## Worked problem: image correction for a charged carbon dimer at the 4H-SiC/SiO₂ interface

### Statement

A supercell description of a singly negative carbon dimer at the 4H-SiC/SiO₂ interface repeats the defect along the interface. The energy per cell then contains the interaction of the defect with its copies and with a compensating charge. This interaction is to be removed in order to obtain the energy of an isolated defect.

Use the following model, in SI units with $e>0$.

- The plane $z=0$ separates two half-spaces, the carbide at $z<0$ and the oxide at $z>0$. Nothing is repeated along $z$.
- Both are linear, local, isotropic dielectrics without mobile carriers. Their static relative permittivities are the assumed model values $\varepsilon_{\rm SiC}=10$ and $\varepsilon_{\rm ox}=4$, so the numerical results belong to the model.
- Charges $q=-e$ lie in the plane $z=0$ on a square lattice of period $L=1.5$ nm. A uniform sheet of density $-q/L^2$ in the same plane neutralises them.
- The energy of the neutral dimer and the non-electrostatic part of the energy of the charged dimer are independent of $L$.

Define the correction as the quantity to be added to the periodic energy per cell to obtain the energy in the dilute limit $L\to\infty$:

$$E_{\rm corr}=E_{\rm iso}-E_{\rm per}.$$

**(a)** Find the potential of a charge lying in the interface.

**(b)** Derive $E_{\rm corr}$ for point charges.

**(c)** Evaluate it, and find the period at which it falls to 10 meV. As a made-up reading, let the periodic calculation place the $(0/-)$ transition level 2.30 eV above the valence-band edge of the carbide far from the interface. Find the corrected level and its depth below the conduction-band edge. The band gap of 4H-SiC is $E_g=3.26$ eV (compiled value, Deguchi 2016).

**(d)** Repeat the evaluation of $E_{\rm corr}$ with each charge spread in the plane as a Gaussian of assumed standard deviation $s=0.15$ nm along each axis.

### Solution

**(a) Potential of a charge in the interface**

Let $\boldsymbol\rho$ be the position in the plane, and consider one Fourier component $\sigma_k e^{i\mathbf k\cdot\boldsymbol\rho}$ of the free surface charge, with $k=|\mathbf k|>0$. The potential satisfies Laplace's equation on both sides, is continuous at $z=0$ and vanishes at large $|z|$. It therefore has the form $\phi_k e^{i\mathbf k\cdot\boldsymbol\rho}e^{-k|z|}$. By Gauss's law the jump in the normal displacement equals the free surface charge:

$$\varepsilon_0(\varepsilon_{\rm ox}+\varepsilon_{\rm SiC})\,k\,\phi_k=\sigma_k .$$

Hence

$$\phi_k=\frac{\sigma_k}{2\varepsilon_0\varepsilon_{\rm avg}k},\qquad \varepsilon_{\rm avg}=\frac{\varepsilon_{\rm SiC}+\varepsilon_{\rm ox}}{2}. \tag{1}$$

A point charge has the Fourier transform $q$ at every $\mathbf k$. Integrating with the measure $d^2k/(2\pi)^2$, the angular integral gives a Bessel function, and

$$\phi(\rho,z)=\frac{q}{4\pi\varepsilon_0\varepsilon_{\rm avg}}\int_0^\infty J_0(k\rho)\,e^{-k|z|}\,dk=\frac{q}{4\pi\varepsilon_0\varepsilon_{\rm avg}\sqrt{\rho^2+z^2}}. \tag{2}$$

Charges confined to the interface thus interact as they would in a homogeneous medium of permittivity $\varepsilon_{\rm avg}$. Their coupling constant, with the dimension of energy times length, is

$$K=\frac{q^2}{4\pi\varepsilon_0\varepsilon_{\rm avg}} .$$

**(b) Energy of the array**

In a linear dielectric the electrostatic energy is $\tfrac12\int\sigma\phi\,d^2\rho$, with $\sigma$ the free surface charge. To keep the self-energy finite, first give each charge the Gaussian profile $(q/2\pi s^2)\,e^{-\rho^2/2s^2}$, whose transform is $q\,e^{-k^2s^2/2}$. For one isolated charge, Eq. (1) gives

$$E_{\rm iso}=\frac12\int\frac{d^2k}{(2\pi)^2}\,\frac{q^2e^{-k^2s^2}}{2\varepsilon_0\varepsilon_{\rm avg}k}=\frac{\sqrt\pi\,K}{4s}. \tag{3}$$

The array has Fourier components at $\mathbf G=2\pi\mathbf n/L$, where $\mathbf n$ is a pair of integers and $n=|\mathbf n|$. Their amplitudes are $\sigma_G=(q/L^2)\,e^{-G^2s^2/2}$, except at $\mathbf G=0$, where the sheet cancels the mean charge. With a prime marking the omission of $\mathbf n=0$, the energy per cell is

$$E_{\rm per}=\frac{L^2}{2}{\sum_{\mathbf G}}'\frac{\sigma_G^2}{2\varepsilon_0\varepsilon_{\rm avg}G}=\frac{K}{2L}{\sum_{\mathbf n}}'\frac{e^{-4\pi^2n^2s^2/L^2}}{n}. \tag{4}$$

Each component of the potential decays as $e^{-G|z|}$. We choose the potential to vanish far from the interface, as it does for the isolated charge. Its average over the plane $z=0$ is then zero, and the uniform sheet drops out of $\tfrac12\int\sigma\phi\,d^2\rho$.

What remains of $E_{\rm per}$ is half the energy of one Gaussian charge in the total potential. Subtracting $E_{\rm iso}$ removes that charge's own potential and leaves the potential of the copies and the sheet, which is smooth at the origin. For $s\to0$, put $\mathbf x=\boldsymbol\rho/L$ and write the total potential in the plane as $q\phi=(K/L)\,v(\mathbf x)$. Then

$$E_{\rm per}-E_{\rm iso}=\frac{K}{2L}\,S,\qquad S=\lim_{x\to0}\left[v(\mathbf x)-\frac1x\right]. \tag{5}$$

By Eq. (2), $v$ is the lattice sum of $1/|\mathbf x-\mathbf n|$ with its $\mathbf G=0$ component removed. To evaluate it, use Ewald's decomposition with an arbitrary dimensionless parameter $\eta>0$:

$$\frac1x=\frac{\operatorname{erfc}(\eta x)}{x}+\frac{\operatorname{erf}(\eta x)}{x}.$$

The first part is summed over the direct lattice. Its mean over a cell, which has to be subtracted, is

$$2\pi\int_0^\infty\operatorname{erfc}(\eta x)\,dx=\frac{2\sqrt\pi}{\eta}.$$

The second part equals $(2/\sqrt\pi)\int_0^\eta e^{-t^2x^2}dt$. Transforming the Gaussian under the integral gives its two-dimensional transform at wave vector $2\pi\mathbf n$:

$$2\sqrt\pi\int_0^\eta\frac{e^{-\pi^2n^2/t^2}}{t^2}\,dt=\frac{\operatorname{erfc}(\pi n/\eta)}{n}.$$

This part is summed over the reciprocal lattice without $\mathbf n=0$. Together,

$$v(\mathbf x)=\sum_{\mathbf n}\frac{\operatorname{erfc}(\eta|\mathbf x-\mathbf n|)}{|\mathbf x-\mathbf n|}-\frac{2\sqrt\pi}{\eta}+{\sum_{\mathbf n}}'\frac{\operatorname{erfc}(\pi n/\eta)}{n}\,e^{2\pi i\,\mathbf n\cdot\mathbf x}.$$

As $x\to0$, the $\mathbf n=0$ term of the first sum minus $1/x$ tends to $-2\eta/\sqrt\pi$, so that

$$S={\sum_{\mathbf n}}'\frac{\operatorname{erfc}(\eta n)+\operatorname{erfc}(\pi n/\eta)}{n}-\frac{2\sqrt\pi}{\eta}-\frac{2\eta}{\sqrt\pi}. \tag{6}$$

The choice $\eta=\sqrt\pi$ makes the two terms in the numerator equal and the last two terms sum to $-4$. Defining the Madelung constant $M=-S/2$, we obtain

$$M=2-{\sum_{\mathbf n}}'\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}. \tag{7}$$

The first four shells of lattice points contribute as follows.

| $n^2$ | Number of points | Contribution to the sum |
|---|---|---|
| 1 | 4 | 0.048756 |
| 2 | 4 | 0.001111 |
| 4 | 4 | 1.1 × 10⁻⁶ |
| 5 | 8 | 7.5 × 10⁻⁸ |

Summing over all points with components between $-4$ and $4$ gives $M=1.950132$. Equation (5) then yields the correction for point charges in the stated model:

$$\boxed{E_{\rm corr}=+M\,\frac KL=+1.950\;\frac{q^2}{4\pi\varepsilon_0\varepsilon_{\rm avg}L}} \tag{8}$$

Since $M>0$, the neutralised array lies lower in energy than the isolated defects. The correction is quadratic in $q$ and is therefore positive for either sign of the charge.

**(c) Numerical values**

The mean permittivity is $\varepsilon_{\rm avg}=(10+4)/2=7.0$. With $q^2=e^2$ and $e^2/4\pi\varepsilon_0=1.440$ eV nm,

$$\frac KL=\frac{1.440\ \text{eV nm}}{7.0\times1.5\ \text{nm}}=0.1371\ \text{eV},$$

$$E_{\rm corr}=1.950\times0.1371\ \text{eV}=+0.267\ \text{eV}.$$

This is 8.2 % of the band gap. Because Eq. (8) scales as $1/L$, the correction falls to 10 meV at the period

$$L^*=1.5\ \text{nm}\times\frac{267\ \text{meV}}{10\ \text{meV}}=40.1\ \text{nm}.$$

The transition level $E_t$ is the Fermi energy, measured from the valence-band edge $E_V$, at which the two charge states have equal formation energies. Charging the dimer takes one electron from a reservoir at energy $E_V+E_t$, so in terms of the total energies of the two states

$$E_t=E(-)-E(0)-E_V .$$

The neutral state needs no correction, by the last premise of the model. The edge $E_V$ needs no shift, because the defect potential vanishes deep in the carbide for both the array and the isolated charge. The level therefore rises by $E_{\rm corr}$:

$$E_t=2.30\ \text{eV}+0.27\ \text{eV}=2.57\ \text{eV}.$$

Its depth below the conduction-band edge, $E_g-E_t$, is 0.69 eV, against 0.96 eV before correction. The periodic calculation overestimates the binding of the extra electron by $E_{\rm corr}$.

**(d) Charge of finite width**

For $s=0.15$ nm, that is $s/L=0.10$, Eqs. (3) and (4) are finite and can be evaluated directly:

$$E_{\rm corr}(s)=E_{\rm iso}-E_{\rm per}=0.6077\ \text{eV}-0.3466\ \text{eV}=0.2611\ \text{eV}.$$

This lies 2.4 % below the point-charge value of 0.2674 eV. Halving $s$ doubles the self-energy to 1.2154 eV, but the difference becomes 0.2659 eV, which is 0.58 % below the point-charge value. At the assumed width, spreading the charge in the plane lowers the corrected transition level by 6.4 meV, compared with the image correction of 267 meV.

The width $s$ is varied in the figure, which shows $E_{\rm iso}$, $E_{\rm per}$ and their difference at fixed $L=1.5$ nm and $\varepsilon_{\rm avg}=7.0$. As the charge narrows, both energies grow without bound, while their difference levels off at the point-charge value of 0.267 eV. For wide charges the array approaches a uniform sheet that the compensating charge cancels, so $E_{\rm per}$ tends to zero and the correction falls below Eq. (8) toward $E_{\rm iso}$.

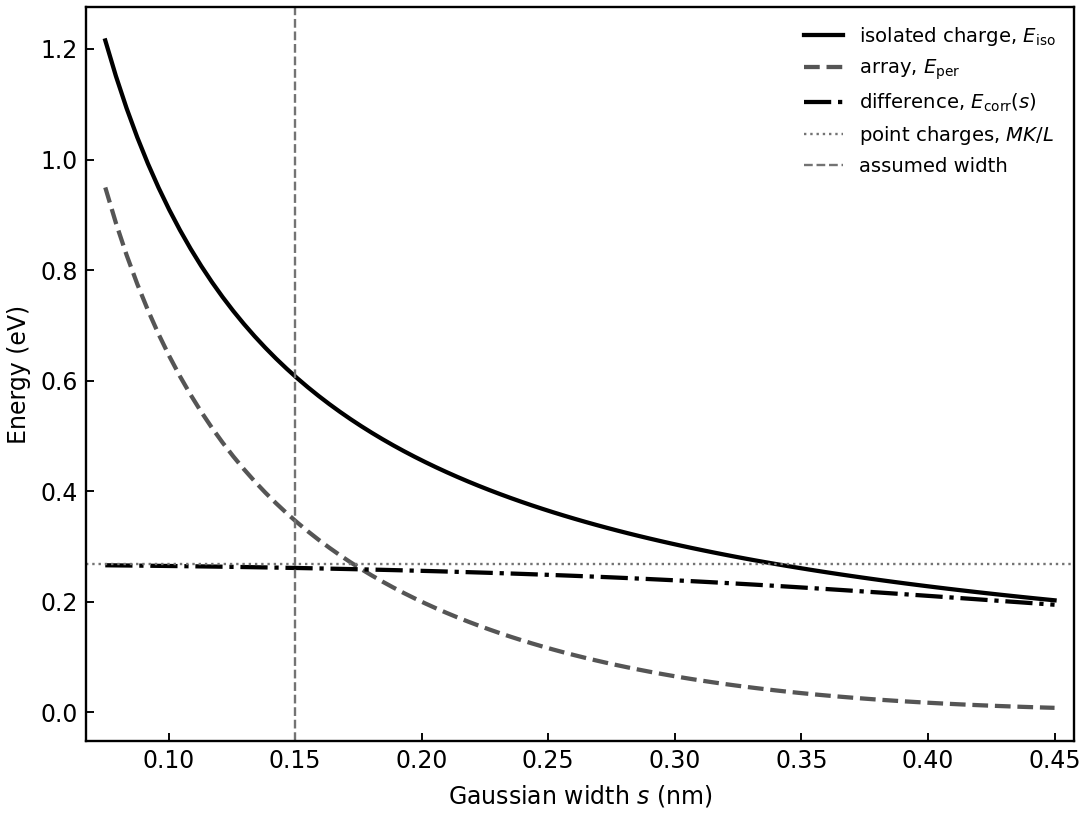

